Yes, you can get the one-collision stopping profile for a 0.56 keV ion from a plot calculated for 1 keV. The plot is for a hard-sphere model, not a real material: target atoms twice as heavy as the ion, a constant mean free path of 20 nm, and continuous electronic loss that would stop an uncollided ion after 20 nm. Ions start forward at $x=0$ in a medium that fills all space.

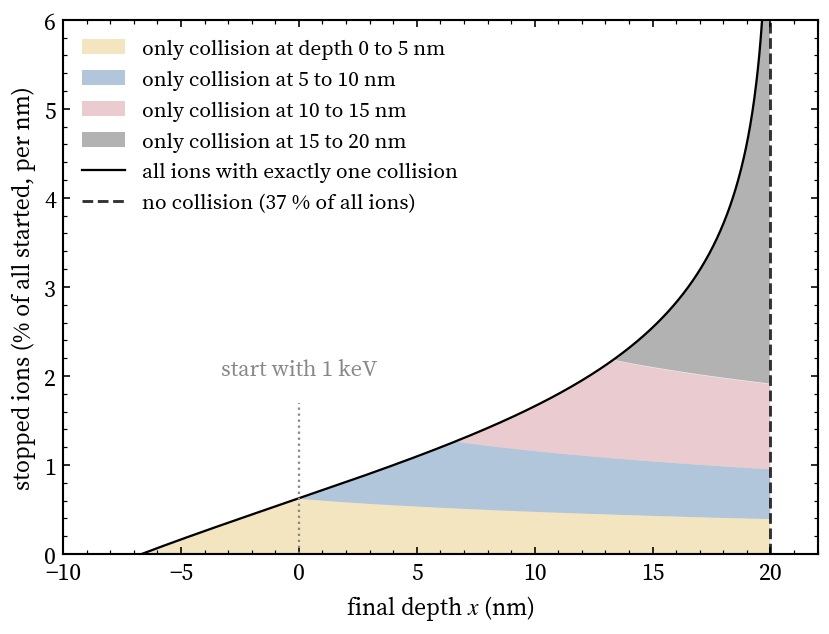

Remove the yellow band. Every ion left in the plot flew straight through the first 5 nm, so treat $x=5$ nm as a new start. The collision-free path scales as $\sqrt E$ and 15 of the 20 nm remain, so the energy there is $(15/20)^2\times1\ \text{keV}=0.56$ keV. Only $e^{-5/20}=0.78$ of the ions get that far without a collision.

For the density at the new ion's own starting plane, go to $x=5$ nm, measure from the top of the yellow up to the black line, and divide by 0.78. You should get about 0.7 % per nm.

You can check the new origin at the left tip of the blue band. A head-on collision reverses the ion and leaves it 1/9 of its energy, hence 1/3 of its remaining path. From the new start that is $15/3=5$ nm backwards, which is where the tip should lie.

This is also the step that turns the first-collision integral into the backward transport equation. Let $F_1(x,E)$ be the one-collision density, $Y_s(x)$ the band from collisions in the first $s$ nm, $\lambda$ the mean free path and $\varepsilon(s)$ the energy left after $s$:

$$F_1(x,E)=Y_s(x)+e^{-s/\lambda}F_1(x-s,\varepsilon(s)).$$

Now make the yellow band thinner. As $s\to0$, the moved origin gives $\partial F_1/\partial x$, the lower energy gives the $\partial F_1/\partial E$ term, and the survival factor gives $F_1/\lambda$. Together they balance $Y_s/s$, the yellow height per nanometre of first flight.